# Sedimentation equilibrium and the osmotic equation of state

## Premises

A dispersion of $N$ identical particles stands at temperature $T$ in a vertical column of cross-section $A$. The height $z$ is measured upward from the floor, and the column is unbounded above. Each particle has volume $V$, and its mass density exceeds that of the incompressible solvent by $\Delta\rho>0$. By Archimedes' principle its buoyant mass is $m_b=\Delta\rho\,V$. Its potential energy is $m_bgz$, where $z$ is the height of its centre and $g$ the magnitude of the gravitational acceleration. The number density is $n(z)$, the volume fraction is $\phi=nV$, and the gravitational length is

$$\ell_g=\frac{k_BT}{m_bg}=\frac{k_BT}{\Delta\rho\,Vg}.\tag{1}$$

Let $f(n)$ be the free energy per volume of the homogeneous dispersion in contact with a solvent reservoir. It is minimised over the particle orientations at fixed $n$ and counted from the pure solvent, so that $f(0)=0$. A homogeneous phase has the particle chemical potential $\mu=f'(n)$ and the osmotic pressure $\Pi=n\mu-f$. Three premises are used.

1. **Local density.** The free energy of the column has no gradient, interface or wall terms:
$$F[n]=A\int_0^\infty\bigl[f(n(z))+m_bgz\,n(z)\bigr]\,dz.\tag{2}$$
2. **Growth.** The function $f$ is continuous, and $f(n)/n$ tends to infinity at the upper end of the allowed densities.
3. **Dilute limit.** At small $n$ there is a virial expansion, $f/k_BT=n[\ln(nv_0)-1]+B_2n^2+O(n^3)$, with a constant volume $v_0$ and the second virial coefficient $B_2$.

## Statement

**Hydrostatic balance.** In equilibrium the density does not increase with height and the osmotic pressure is continuous. Wherever $n(z)$ is continuous,

$$\frac{d\Pi}{dz}=-m_bg\,n(z).\tag{3}$$

At every height the osmotic pressure equals the buoyant weight per area of the particles above:

$$\Pi\bigl(n(z)\bigr)=m_bg\int_z^\infty n(z')\,dz'.\tag{4}$$

The pressure at the floor is therefore $\Pi_0=m_bgN/A$, whatever the interactions.

**Dilute tail.** With $\mu_0$ the chemical potential at the floor,

$$n(z)\simeq\frac{e^{\mu_0/k_BT}}{v_0}\,e^{-z/\ell_g}\qquad(z\to\infty).\tag{5}$$

**Coexistence.** Let two bulk phases with densities $n_{\rm I}<n_{\rm N}$ coexist at the pressure $\Pi^*$. If $\Pi_0>\Pi^*$, the profile jumps from $n_{\rm N}$ below to $n_{\rm I}$ above at a height $z^*>0$. The number of particles per area above the jump is $\Pi^*/(m_bg)$, independent of $N$.

**Inversion.** The tail fixes $\ell_g$. The profile then gives

$$\frac{\Pi(z)}{k_BT}=\frac1{\ell_g}\int_z^\infty n(z')\,dz',\tag{6}$$

and the pairs $(n(z),\Pi(z))$ trace the equation of state at all stable densities between zero and $n(0)$. A jump in the profile appears as a density interval crossed at constant pressure. Where the profile is smooth, its local decay length $\ell$ gives the slope of the equation of state:

$$\ell\equiv-\frac{n}{dn/dz}=\frac{\ell_g}{k_BT}\,\frac{d\Pi}{dn}.\tag{7}$$

## Proof

**Reduction to a local problem.** Define

$$\mu(z)=\mu_0-m_bgz,\qquad \Pi(\mu)=\max_n\,[\mu n-f(n)].\tag{8}$$

The maximum exists by premise 2. A maximising density $n(\mu)$ is that of a stable bulk phase at chemical potential $\mu$, and the maximum is its osmotic pressure. For any profile that holds $N$ particles, (2) can be rewritten and bounded as

$$F=\mu_0N-A\int_0^\infty[\mu(z)n-f(n)]\,dz\;\ge\;\mu_0N-A\int_0^\infty\Pi(\mu(z))\,dz.$$

The right side does not depend on the profile, and $n(z)=n(\mu(z))$ attains it. This is the equilibrium profile once $\mu_0$ is chosen so that it holds $N$ particles. Height is thus a linear scale of chemical potential.

**Pressure as an integral of density.** Take $\mu_1<\mu_2$. Using the maximiser at each of these values as a trial density at the other gives

$$n(\mu_1)(\mu_2-\mu_1)\le\Pi(\mu_2)-\Pi(\mu_1)\le n(\mu_2)(\mu_2-\mu_1).$$

Hence $n(\mu)$ is non-decreasing and $\Pi(\mu)$ is continuous. Summed over a partition of an interval, the two bounds are the lower and upper Riemann sums of the monotonic function $n(\mu)$. Refining the partition gives

$$\Pi(\mu_2)-\Pi(\mu_1)=\int_{\mu_1}^{\mu_2}n(\mu)\,d\mu,\tag{9}$$

whether or not $n$ jumps inside the interval. With $d\mu=-m_bg\,dz$, the derivative of (9) is (3).

**The tail.** By premise 2, $f$ has a finite minimum $f_{\min}$. The maximum in (8) is at least its trial value zero at $n=0$, so $|\mu|\,n(\mu)\le-f_{\min}$ for $\mu<0$. The density therefore vanishes as $\mu\to-\infty$. At finite $\mu$ it is positive, because $f$ has slope $-\infty$ at the origin. Premise 3 then gives

$$\frac{\mu}{k_BT}=\ln(nv_0)+2B_2n+O(n^2),\qquad\frac{\Pi}{k_BT}=n+B_2n^2+O(n^3).$$

The first relation, with $\mu(z)$ from (8), yields (5). The second shows that $\Pi\to0$ at great height, so (9) with $\mu_1\to-\infty$ yields (4). At $z=0$ this reads $\Pi(\mu_0)=m_bgN/A$. Since $\Pi(\mu)$ rises continuously and strictly from zero to infinity, the equation has one solution $\mu_0$.

**The jump.** Coexistence means that at some $\mu^*$ both $n_{\rm I}$ and $n_{\rm N}$ attain the maximum in (8), with the common value $\Pi^*$. By monotonicity the density is at least $n_{\rm N}$ for $\mu>\mu^*$ and at most $n_{\rm I}$ for $\mu<\mu^*$. The column passes through $\mu^*$ at

$$z^*=\frac{\mu_0-\mu^*}{m_bg},$$

which is positive when $\Pi_0>\Pi^*$. Equation (4) at $z^*$ gives the number of particles above the jump.

**The inversion.** Inserting (1) into (4) gives (6). The column contains every chemical potential below $\mu_0$, and so every stable density below $n(0)$. Equation (7) follows from (3) and the chain rule.

## A three-state model of platelets

### Definition

The particles are square platelets of side $D$ and thickness $L$, with their edges along three Cartesian axes. The normal of a platelet has three states, $i=1,2,3$, with number densities $n_i$. Two such boxes overlap when the separation of their centres lies inside a box whose edges are the sums of theirs. The excluded volume is therefore $8D^2L$ for parallel normals and $2D(D+L)^2$ for perpendicular normals.

Two choices define the model. The excluded volumes are taken in the limit $L/D\to0$, where they become $0$ and $B=2D^3$, and the free energy ends at the second virial term. The thickness is kept in the volume $V=D^2L$, which sets the weight. The reduced variables are

$$c_i=Bn_i,\qquad c=c_1+c_2+c_3,\qquad\nu=\frac{\mu}{k_BT},\qquad P=\frac{B\Pi}{k_BT},\qquad\zeta=\frac z{\ell_g}.$$

The free energy per volume, in units of $k_BT/B$, is

$$\psi=\sum_{i=1}^3c_i(\ln c_i-1)+c_1c_2+c_2c_3+c_3c_1.\tag{10}$$

Its minimum at fixed $c$ is $Bf/k_BT$. The column obeys (2), and (8) becomes $\nu=\nu_0-\zeta$.

### Solution

The **isotropic phase** has $c_1=c_2=c_3=x$, with

$$c=3x,\qquad\nu_{\rm I}=\ln x+2x,\qquad P_{\rm I}=3x+3x^2.\tag{11}$$

The **nematic phase** has one majority state, taken as $c_1=a$, and two minority states, $c_2=c_3=b$. In terms of a parameter $t>0$,

$$a=\frac{te^t}{e^t-1},\qquad b=\frac{t}{e^t-1},\qquad c=a+2b,\tag{12}$$

$$\nu_{\rm N}=\ln a+2b,\qquad P_{\rm N}=a+2b+2ab+b^2.\tag{13}$$

Its order parameter is $S=\tfrac12(3c_1/c-1)=t/c$. The three choices of majority state have equal free energy.

The phases coexist at the parameter $t^*$ that solves

$$\ln x+2x=\nu_{\rm N}(t),\qquad x=\tfrac12\left[\sqrt{1+\tfrac43P_{\rm N}(t)}-1\right].\tag{14}$$

The root is $t^*$ = 3.505, with $x^*$ = 0.8388. The coexisting densities are $c_{\rm I}$ = 2.516 and $c_{\rm N}$ = 3.831, at $P^*$ = 4.627 and $\nu^*$ = 1.502. The nematic order parameter there is $S$ = 0.915.

The reduced floor pressure is $P_0=BN/(A\ell_g)$. For $P_0>P^*$, let $t_0>t^*$ solve $P_{\rm N}(t_0)=P_0$, and put $\nu_0=\nu_{\rm N}(t_0)$. The interface lies at $\zeta^*=\nu_0-\nu^*$. The nematic layer beneath it has the density (12) at the height

$$\zeta(t)=\nu_0-\nu_{\rm N}(t),\qquad t^*\le t\le t_0.\tag{15}$$

The isotropic layer above it has

$$c(\zeta)=\tfrac32\,W\!\left(2e^{\nu_0-\zeta}\right),\qquad\zeta>\zeta^*,\tag{16}$$

where $W$ is the principal branch of the Lambert function, defined by $We^W=y$ for the argument $y$.

### Derivation

**Stationary states.** By (8), the state at each height maximises $\nu c-\psi$ over the three densities. The maximum has all $c_i>0$, because $\partial\psi/\partial c_i\to-\infty$ as $c_i\to0$. It therefore satisfies

$$\nu=\ln c_i+c-c_i,\qquad P=\nu c-\psi=c+c_1c_2+c_2c_3+c_3c_1.\tag{17}$$

The first relation requires $\ln c_i-c_i$ to be the same for all three states. The function $\ln y-y$ rises up to $y=1$ and falls beyond, so it takes each value at most twice. Either all three densities are equal, which gives (11), or they take two values $a>1>b$ with $\ln(a/b)=a-b$. Calling this difference $t$ gives $a=be^t$ and $b(e^t-1)=t$, the values in (12). For the arrangement $(a,b,b)$, equation (17) reduces to (13).

**Stability.** At a maximum the Hessian of $\psi$ has no negative eigenvalue. Its diagonal entries are $1/c_i$ and all its other entries are 1. If two states have the same density $y$, transferring particles between them is an eigenvector with eigenvalue $1/y-1$. This excludes the arrangement $(a,a,b)$, and it excludes the isotropic state for $x>1$.

For $(a,b,b)$ that eigenvalue is positive. The remaining variations have the form $(u,v,v)$, with the quadratic form

$$\frac{u^2}{a}+4uv+2\left(1+\frac1b\right)v^2.$$

Its determinant is $2Q/(ab)$, where $Q=1+b-2ab$, so stability requires $Q\ge0$. Substituting (12) and expanding the exponentials gives

$$(e^t-1)^2Q=\sum_{k=3}^\infty\frac{2^k-2k^2+3k-2}{k!}\,t^k.$$

The numerators are $-3,-6,-5,8$ for $k=3,4,5,6$. They are positive for $k\ge7$, where $2^k>2k^2$. After division by $t^6$ the series increases strictly from $-\infty$ to $+\infty$, so $Q$ has a single zero. It lies at $t_s$ = 2.481, and the nematic candidates are those with $t\ge t_s$.

**Slopes along the branches.** Differentiating $a-b=t$ and $\ln a-\ln b=t$ gives

$$\frac{da}{dt}=\frac{a(1-b)}{t},\qquad\frac{db}{dt}=-\frac{b(a-1)}{t}.$$

Inserting these into (12) and (13) and collecting terms gives

$$\frac{d\nu_{\rm N}}{dt}=\frac Qt,\qquad\frac{dP_{\rm N}}{dt}=\frac{cQ}{t},\qquad\frac{dc}{dt}=\frac{c-3ab}{t}.\tag{18}$$

On the isotropic branch, $d\nu_{\rm I}/dx=(1+2x)/x$ and $dP_{\rm I}/dx=3(1+2x)$. Both branches thus obey $dP/d\nu=c$.

**A single transition.** For $t\ge t_s$ the condition $Q\ge0$ implies $c-3ab\ge a+b/2-3/2$. This is positive, since $a>t\ge t_s>3/2$. The nematic density therefore increases from its value at $t_s$, which is 3.161 and exceeds 3. The stable isotropic density is at most 3.

Wherever both candidates exist, $d(P_{\rm N}-P_{\rm I})/d\nu$ is the difference of their densities and is positive. Their pressures cross at most once. Solving $P_{\rm I}=P_{\rm N}$ for $x$ and equating the chemical potentials gives (14), whose root has $t^*>t_s$ and $x^*<1$ and is this crossing. The larger pressure belongs to the isotropic phase for $\nu<\nu^*$ and to the nematic phase for $\nu>\nu^*$.

**The profile.** Equation (15) is $\nu=\nu_0-\zeta$ on the nematic branch. On the isotropic branch the same relation reads $2xe^{2x}=2e^{\nu_0-\zeta}$, which is (16).

## Comparison with the general statement

In reduced variables, (4) asserts that $P=\int_\zeta^\infty c\,d\zeta'$. The model profile can be integrated directly. In the isotropic layer $d\zeta=-(1/x+2)\,dx$, so

$$\int_\zeta^\infty c\,d\zeta'=\int_0^x3y\left(\frac1y+2\right)dy=3x+3x^2=P_{\rm I}(x).$$

In the nematic layer $d\zeta=-(Q/t)\,dt$. Adding the whole isotropic layer and using (18) gives

$$\int_\zeta^\infty c\,d\zeta'=P_{\rm I}(x^*)+\int_{t^*}^t\frac{cQ}{t'}\,dt'=P_{\rm N}(t)+\bigl[P_{\rm I}(x^*)-P_{\rm N}(t^*)\bigr].$$

The bracket vanishes by (14), so (4) holds in both layers. An interface placed at another height where both branches exist would leave a non-zero bracket, because the two pressures cross once.

The isotropic branch has $P=c+c^2/3$ and $\nu=\ln(c/3)+2c/3$, which identifies $B_2=v_0=B/3$. Its profile satisfies

$$n(z)=\frac3B\,e^{\nu_0}\,e^{-z/\ell_g}\,e^{-2x}.\tag{19}$$

The last factor tends to 1 at great height, and (5) is recovered with its amplitude.

Differentiating the two profiles gives the local decay lengths

$$\frac{\ell}{\ell_g}=1+2x\quad\text{(isotropic)},\qquad\frac{\ell}{\ell_g}=\frac{cQ}{c-3ab}\quad\text{(nematic)}.\tag{20}$$

By (11) and (18) each equals $dP/dc$, as (7) requires.

## Numerical example

Take a model dispersion of mineral platelets with the assumed parameters $D$ = 200 nm, $L$ = 5 nm and $\Delta\rho$ = 1500 kg/m³. All results below are those of this model. The conditions are $T$ = 300 K and $g$ = 9.81 m/s². The loading is given as the particle volume per floor area, $h=NV/A$ = 0.15 mm.

The buoyant mass is 3.00 × 10⁻¹⁹ kg, and (1) gives $\ell_g$ = 1.41 mm. The pressure unit is $k_BT/B$ = 0.259 Pa, and the volume fraction is $\phi=cL/(2D)$. The floor pressure is $\Pi_0$ = 2.207 Pa, or $P_0$ = 8.526, which exceeds $P^*$. Then $t_0$ = 8.492 and $\nu_0$ = 2.143, and the nematic layer has the thickness $z^*$ = 0.902 mm.

In the table, the bulk pressure is evaluated from (11) or (13) at the local density. The weight per area is the right side of (4), obtained by numerical integration of the profiles (15) and (16).

| $z$ (mm) | Phase | $\phi$ (%) | $S$ | Bulk $\Pi$ (Pa) | Weight per area (Pa) | $\Pi/(nk_BT)$ |
|---|---|---|---|---|---|---|
| 0 | nematic | 10.6 | 0.9994 | 2.207 | 2.207 | 1.003 |
| 0.5 | nematic | 7.24 | 0.9904 | 1.555 | 1.555 | 1.037 |
| $z^*$, below | nematic | 4.79 | 0.9150 | 1.198 | 1.198 | 1.208 |
| $z^*$, above | isotropic | 3.15 | 0 | 1.198 | 1.198 | 1.839 |
| 2 | isotropic | 2.28 | 0 | 0.7608 | 0.7608 | 1.609 |
| 4 | isotropic | 1.06 | 0 | 0.2813 | 0.2813 | 1.282 |
| 8 | isotropic | 0.103 | 0 | 0.02188 | 0.02188 | 1.027 |
| 12 | isotropic | 0.00631 | 0 | 0.001309 | 0.001309 | 1.002 |

The two pressure columns agree, so the weight plotted against $\phi$ reproduces the equation of state. The two rows at $z^*$ carry the same weight and give the coexistence plateau: the volume fraction changes from 3.15 % to 4.79 % at $\Pi^*$ = 1.20 Pa.

**Reading the gravitational length.** By (20), the local decay length is 0.658 mm just below the interface and 3.77 mm just above it. Using the decay length at an isotropic height in place of $\ell_g$ in (6) divides every inferred pressure by $1+2x$. For $\ell$ to exceed $\ell_g$ by no more than a fraction $\delta$, the density must satisfy $x\le\delta/2$, which by (19) means

$$z\ge\ell_g\left[\nu_0-\ln(\delta/2)-\delta\right].$$

For $\delta$ = 0.01 this height is 10.5 mm, where the volume fraction is 1.88 × 10⁻⁴.

**Changing the loading.** A nematic layer forms when $h$ exceeds

$$h^*=\frac{\Pi^*}{\Delta\rho\,g},$$

which here is 0.0814 mm. Above this threshold the isotropic layer holds the fraction $h^*/h$ of the particles, or 54.3 % in the example. The loading enters the profile through $\nu_0-\zeta$, so added particles shift the existing profile rigidly upward and insert denser nematic at the floor. Doubling $h$ raises the interface to 1.88 mm and extends the range of the recovered equation of state from $\phi$ = 10.6 % to 21.3 %, with the plateau unchanged.

The volume fraction $\phi$ is plotted against height on a logarithmic scale for $h$ = 0.15 mm and for twice that loading, at the same $\ell_g$ = 1.41 mm. Both profiles jump between the same two coexisting values, and the second is the first shifted upward by 0.976 mm, with denser nematic beneath. The straight line is the dilute tail (5) for the smaller loading, which the profile approaches from below only well above the interface.

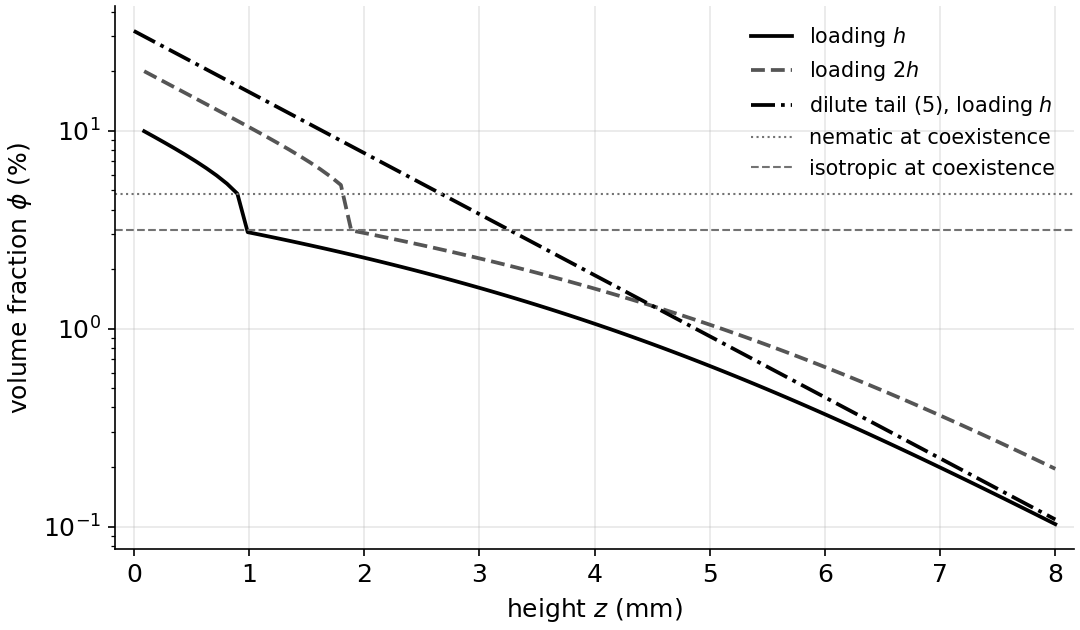

